# Nucleation field at a wedge of small angle

## Statement

A superconductor fills the wedge $|\theta|<\alpha/2$, where $\theta$ is the polar angle about the edge and $\alpha$ is in radians. Both faces border an insulator, and a uniform field $H$ is parallel to the edge. Units are SI, $\Phi_0=h/2e$, $\xi$ is the Ginzburg–Landau coherence length at the given temperature, and $\mu_0H_{c2}=\Phi_0/2\pi\xi^2$.

The nucleation field $H_n$ is the field below which the normal state is unstable against an infinitesimal order parameter $\psi$. For $\alpha\ll1$,

$$H_n=\frac{\sqrt3}{\alpha}\,H_{c2}\left[1+\frac{23}{35}\alpha^2+O(\alpha^4)\right].\tag{1}$$

To leading order the lowest mode depends on the distance $R$ from the edge as

$$|\psi|\propto\exp\left(-\frac{\pi\alpha\mu_0HR^2}{2\sqrt3\,\Phi_0}\right),\tag{2}$$

which at $H=H_n$ becomes $\exp(-R^2/4\xi^2)$.

The leading term of (1) is a lower bound on $H_n$ at any angle. Every corner with $\alpha\le\pi/2$ nucleates above the field $H_{c3}$ of a flat surface, for which $H_{c3}/H_{c2}$ = 1.69. At a right angle $H_n/H_{c2}$ is at least 1.93.

## The eigenvalue problem

Screening currents are quadratic in $\psi$, so the linearised Ginzburg–Landau equation contains the applied field. A wave number along the edge adds its square to the eigenvalue, so $\psi$ is taken constant in that direction. Measure lengths in $\ell=(\Phi_0/2\pi\mu_0H)^{1/2}$ and put $r=R/\ell$. For pairs of charge $-2e$,

$$(-i\nabla+\mathbf a)^2\psi=\varepsilon\psi,\qquad \mathbf n\cdot(-i\nabla+\mathbf a)\psi=0\ \text{ on the faces},\tag{3}$$

where $\mathbf n$ is the normal and $\mathbf a$ has unit curl. Choose the gauge $\mathbf a=-r\theta\,\hat{\mathbf r}$. It is tangent to the faces, so the boundary condition becomes $\partial_\theta\psi=0$.

From here on $\varepsilon$ is the bottom of the spectrum. In an unbounded sample it is the lowest Landau level, $\varepsilon=1$. A wedge has no length of its own, so its $\varepsilon$ is a function of $\alpha$ and is independent of $H$. The normal state is unstable when $\varepsilon/\ell^2<1/\xi^2$, which gives

$$H_n=H_{c2}/\varepsilon(\alpha).\tag{4}$$

The leading term of (1) and the profile (2) therefore follow from

$$\varepsilon\simeq\frac{\alpha}{\sqrt3},\qquad \psi\propto\exp\left(-\frac{\alpha r^2}{4\sqrt3}\right)\qquad(\alpha\to0).\tag{5}$$

## First derivation: expansion of the differential equation

Put $\rho=r\sqrt\alpha$ and $\eta=\theta/\alpha$. Every wedge then maps onto the strip $\rho>0$, $|\eta|<1/2$. With norms taken in the measure $\rho\,d\rho\,d\eta$, the variational form of (3) is

$$\varepsilon=\inf_\psi\frac{\alpha\,\|D\psi\|^2+\alpha^{-1}\|\rho^{-1}\partial_\eta\psi\|^2}{\|\psi\|^2},\qquad D=\partial_\rho-i\rho\eta .\tag{6}$$

With $\lambda=\varepsilon/\alpha$, the differential equation reads

$$K\psi-\frac{1}{\alpha^2\rho^2}\,\partial_\eta^2\psi=\lambda\psi,$$

$$K=-\partial_\rho^2-\frac1\rho\partial_\rho+2i\eta\,(\rho\partial_\rho+1)+\rho^2\eta^2 .$$

The operator $K=-\rho^{-1}D\rho D$ is symmetric in this measure. The angle enters through $\alpha^2$, so set $\psi=\psi_0+\alpha^2\psi_1+\alpha^4\psi_2+\dots$ and $\lambda=\lambda_0+\alpha^2\lambda_1+\dots$, with $\partial_\eta\psi_j=0$ at $\eta=\pm1/2$.

**Order $\alpha^{-2}$.** The equation $\partial_\eta^2\psi_0=0$ and the boundary condition give $\psi_0=f(\rho)$.

**Order $\alpha^0$.** The equation is

$$\rho^{-2}\partial_\eta^2\psi_1=(K-\lambda_0)f.\tag{7}$$

Integrate it over $\eta$. The left side vanishes by the boundary condition. On the right, $\eta$ averages to zero and $\eta^2$ to $1/12$, so

$$-f''-\frac{f'}{\rho}+\frac{\rho^2}{12}f=\lambda_0f .$$

This is the radial equation of a two-dimensional oscillator. For $f=e^{-\omega\rho^2/2}$ the two derivative terms add up to $(2\omega-\omega^2\rho^2)f$. Hence

$$\omega=\frac1{\sqrt{12}},\qquad\lambda_0=2\omega=\frac1{\sqrt3}.$$

This solution has no node and is therefore the lowest. Restoring $r$ and $\varepsilon$ gives (5).

**Order $\alpha^2$.** With this $f$, the right side of (7) is $[2i\eta(1-\omega\rho^2)+\rho^2(\eta^2-1/12)]f$. One integration from a face gives

$$\partial_\eta\psi_1=\rho^2f\left(\eta^2-\tfrac14\right)\left[i(1-\omega\rho^2)+\tfrac13\rho^2\eta\right].$$

The next equation is $(K-\lambda_0)\psi_1-\rho^{-2}\partial_\eta^2\psi_2=\lambda_1f$. Its scalar product with $f$ removes $\psi_2$. The symmetry of $K$, equation (7) and an integration by parts in $\eta$ then give

$$\lambda_1\|f\|^2=-\|\rho^{-1}\partial_\eta\psi_1\|^2 .$$

The integrals of $(\eta^2-1/4)^2$ and $\eta^2(\eta^2-1/4)^2$ across the strip are $1/30$ and $1/840$. In the weight $f^2\rho\,d\rho$, the mean of $\rho^2(1-\omega\rho^2)^2$ is $3/\omega$ and the mean of $\rho^6$ is $6/\omega^3=72/\omega$. Thus

$$\lambda_1=-\frac1\omega\left(\frac1{10}+\frac1{105}\right)=-\frac{23}{35\sqrt3}.$$

So $\varepsilon=(\alpha/\sqrt3)[1-23\alpha^2/35+O(\alpha^4)]$, and (4) gives (1).

**Bound.** Insert $f$ itself in (6). The angular term vanishes, and $|Df|^2=f'^2+\rho^2\eta^2f^2$ makes the quotient equal to $\alpha/\sqrt3$. At any angle, therefore,

$$\varepsilon\le\alpha/\sqrt3.\tag{8}$$

## Second derivation: dephasing of random paths

Let $G$ solve $\partial_tG=-(-i\nabla+\mathbf a)^2G$ with the boundary condition of (3) and with $G=1$ at $t=0$. Here $t$ is an auxiliary dimensionless time. At long times the lowest mode dominates, and $G\propto\psi\,e^{-\varepsilon t}$.

The Feynman–Kac–Itô formula expresses $G$ as an average over Brownian paths:

$$G=\langle e^{i\varphi}\rangle,\qquad\varphi=\int\mathbf a\cdot d\mathbf r .$$

The paths start at the point of observation, at radius $r_0$, and run for a time $t$. They have unit diffusion constant and are reflected at the faces. The phase is a Stratonovich integral.

**Motion of the paths.** The normal to each face is azimuthal, so a reflection acts on $\theta$ and leaves $r$ unchanged. The radius thus obeys the same equation as for free motion in a plane,

$$dr=\frac{dt'}{r}+\sqrt2\,dW,$$

where $W$ is a standard Wiener process. The angle diffuses between the faces with diffusion constant $1/r^2$, driven by independent noise. Converting $\varphi=-\int r\theta\,dr$ to Itô form gives

$$\varphi=-\sqrt2\int_0^t r\theta\,dW-2\int_0^t\theta\,dt' .$$

**Averaging over the angle.** Let $\alpha\to0$ at fixed $\alpha t$ and $\alpha r_0^2$, so that $r$ is of order $\alpha^{-1/2}$. A path crosses the wedge in a time $\tau\sim(\alpha r)^2\sim\alpha$, which is a fraction of order $\alpha^2$ of $t$. In time integrals, $\theta$ and $\theta^2$ may then be replaced by their uniform averages, $0$ and $\alpha^2/12$.

The second term of $\varphi$ consists of about $t/\tau$ contributions of zero mean and size $\alpha\tau$. It is of order $\alpha\sqrt{t\tau}\sim\alpha$ and vanishes in the limit.

The first term is a martingale. Its correlation with the radial noise is proportional to $\int r\theta\,dt'$ and averages away. Its quadratic variation is

$$2\int_0^t r^2\theta^2\,dt'\to\frac{\alpha^2}{6}\int_0^t r^2\,dt' .$$

By the central limit theorem for martingales, the phase for a given radial path becomes Gaussian, with zero mean and this variance. Hence

$$G=\left\langle\exp\left(-\frac{\alpha^2}{12}\int_0^t r^2\,dt'\right)\right\rangle .\tag{9}$$

**Averaging over the radius.** Write $r^2=X^2+Y^2$, where $X$ and $Y$ are independent free Brownian coordinates that start at $r_0$ and $0$. The Karhunen–Loève expansion of $X$ is

$$X(t')=\frac{2}{\sqrt t}\sum_{n\ge1}\frac{g_n+r_0/\sqrt t}{k_n}\,\sin k_nt',\qquad k_n=\frac{(n-\frac12)\pi}{t},$$

with independent standard normal variables $g_n$. The same expansion with $r_0=0$ holds for $Y$.

The sines are orthogonal, so $X$ contributes $-\sum_nc_n(g_n+r_0/\sqrt t)^2$ to the exponent in (9), with $c_n=\alpha^2/6k_n^2$. Each mode is averaged with

$$\left\langle e^{-c(g+s)^2}\right\rangle=(1+2c)^{-1/2}\exp\left(-\frac{cs^2}{1+2c}\right).$$

Put $z=\alpha t/\sqrt3$, so that $2c_n=z^2/[(n-\frac12)^2\pi^2]$. Euler's product for the hyperbolic cosine and its logarithmic derivative give

$$\prod_n(1+2c_n)=\cosh z,\qquad\sum_n\frac{c_n}{1+2c_n}=\frac z4\tanh z .$$

The two coordinates together yield

$$G=\frac{1}{\cosh z}\exp\left(-\frac{\alpha r_0^2}{4\sqrt3}\tanh z\right).$$

For $z\gg1$ this tends to $2e^{-\alpha t/\sqrt3}\exp(-\alpha r_0^2/4\sqrt3)$. Comparison with $G\propto\psi\,e^{-\varepsilon t}$ gives both the eigenvalue and the profile in (5).

## What each route assumes

**Both routes** start from (3). They assume Ginzburg–Landau theory with a uniform, isotropic $\xi$, an infinitesimal order parameter, an infinite wedge with a sharp edge and insulating surroundings, and a uniform field along the edge.

**The expansion** assumes that the lowest mode and its eigenvalue have asymptotic series in $\alpha^2$ at fixed $\rho$ and $\eta$. It delivers the correction term in (1). The bound (8) rests on the variational principle and needs no such series.

**The path average** uses no series or trial function for $\psi$. It assumes that the fast angular motion may be averaged as described, that the initial function $G=1$ overlaps the lowest mode, and that the limits $\alpha\to0$ and $z\to\infty$ may be interchanged. It delivers the leading order.

## Corners up to a right angle

For a flat surface $H_{c3}=H_{c2}/\Theta_0$. Here $\Theta_0$ is the minimum over $x_0$ of the lowest eigenvalue $E$ of $-d^2/dx^2+(x-x_0)^2$ on $x>0$, with zero slope at $x=0$. For the normalised eigenfunction $u$, the Hellmann–Feynman theorem gives $dE/dx_0=(x_0^2-E)\,u(0)^2$, so $E=x_0^2$ at the minimum. Imposing zero slope on the decaying parabolic-cylinder solution with this $E$ gives $\Theta_0$ = 0.5901.

Since $1/\sqrt3<\Theta_0$, the bound (8) proves $H_n>H_{c3}$ for $\alpha\le1$.

For larger angles, note that any fixed function of $\rho$ and $\eta$ in (6) gives a bound $\varepsilon\le p\alpha+q/\alpha$, which is convex in $\alpha$. Minimise the quotient at $\alpha=\pi/2$ over linear combinations of

$$\rho^{2k}\eta^m\exp\left(-\frac{\rho^2}{6}+\frac{i\rho^2\eta}{4}\right),\qquad 0\le k,m\le7,$$

with $k\ge1$ whenever $m\ge1$, so that the angular term is finite. The minimiser has $p$ = 0.236 and $q$ = 0.230.

The resulting bound is 0.466 at $\alpha=1$ and 0.517 at $\alpha=\pi/2$. Both values lie below $\Theta_0$, so by convexity $H_n>H_{c3}$ on the whole interval between them. By (4), the second value gives $H_n/H_{c2}\ge$ 1.93 at a right angle.

The proof that $H_n>H_{c3}$ up to a right angle joins two lower bounds on $H_n/H_{c2}$, plotted here against $\alpha$: the leading term $\sqrt3/\alpha$, and $1/(p\alpha+q/\alpha)$ with $p$ = 0.236 and $q$ = 0.230 held fixed. The first lies above the flat-surface value 1.69 for $\alpha\le1$ and drops below it soon after, while the second stays above it from $\alpha=1$ to $\pi/2$. The third curve, (1) with its $\alpha^2$ term, approaches the leading term as the wedge narrows; it holds only for $\alpha\ll1$ and is not used as a bound.

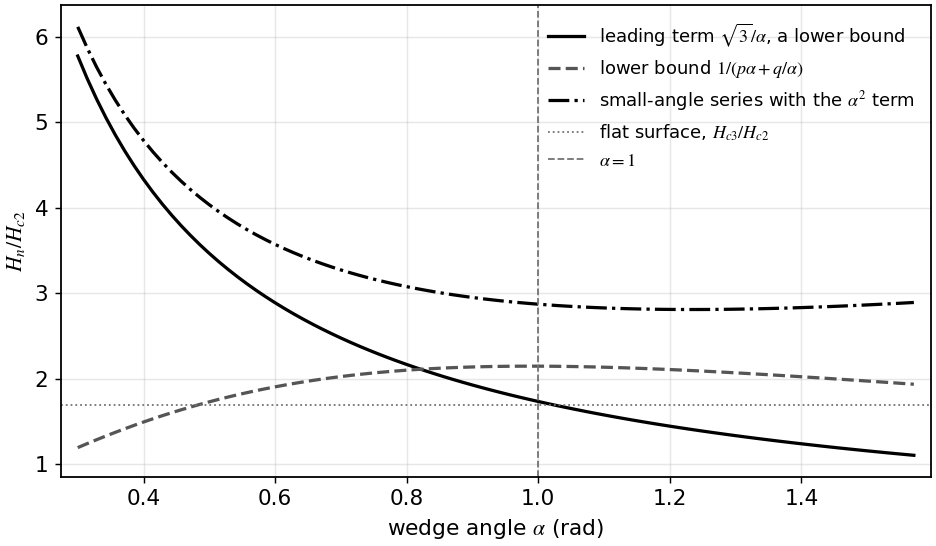

## Example: tapered edge of a film

Model the edge of an evaporated Pb film on an insulating substrate as a wedge. Assume a coherence length of 100 nm, a taper angle of 0.2 rad and a film thickness of 100 nm. The results belong to this model and are not measured properties of lead.

| Quantity | Value (mT) |
|---|---|
| $\mu_0H_{c2}$ | 32.9 |
| $\mu_0H_{c3}$ | 55.8 |
| $\mu_0H_n$, leading term of (1) | 285 |
| $\mu_0H_n$, with the $\alpha^2$ term | 293 |

At nucleation the leading-order weight is $|\psi|^2\propto e^{-R^2/2\xi^2}$. Its root-mean-square distance from the edge is $\sqrt2\,\xi$ = 141 nm, independent of the angle. The taper reaches the full film thickness at a distance $L$ = 493 nm along the substrate. The fraction of this leading-order weight at $R>L$ is $e^{-L^2/2\xi^2}$ = 5.2 × 10⁻⁶. The model film thus nucleates in a filament along its edge, at 5.24 times the field of a flat surface.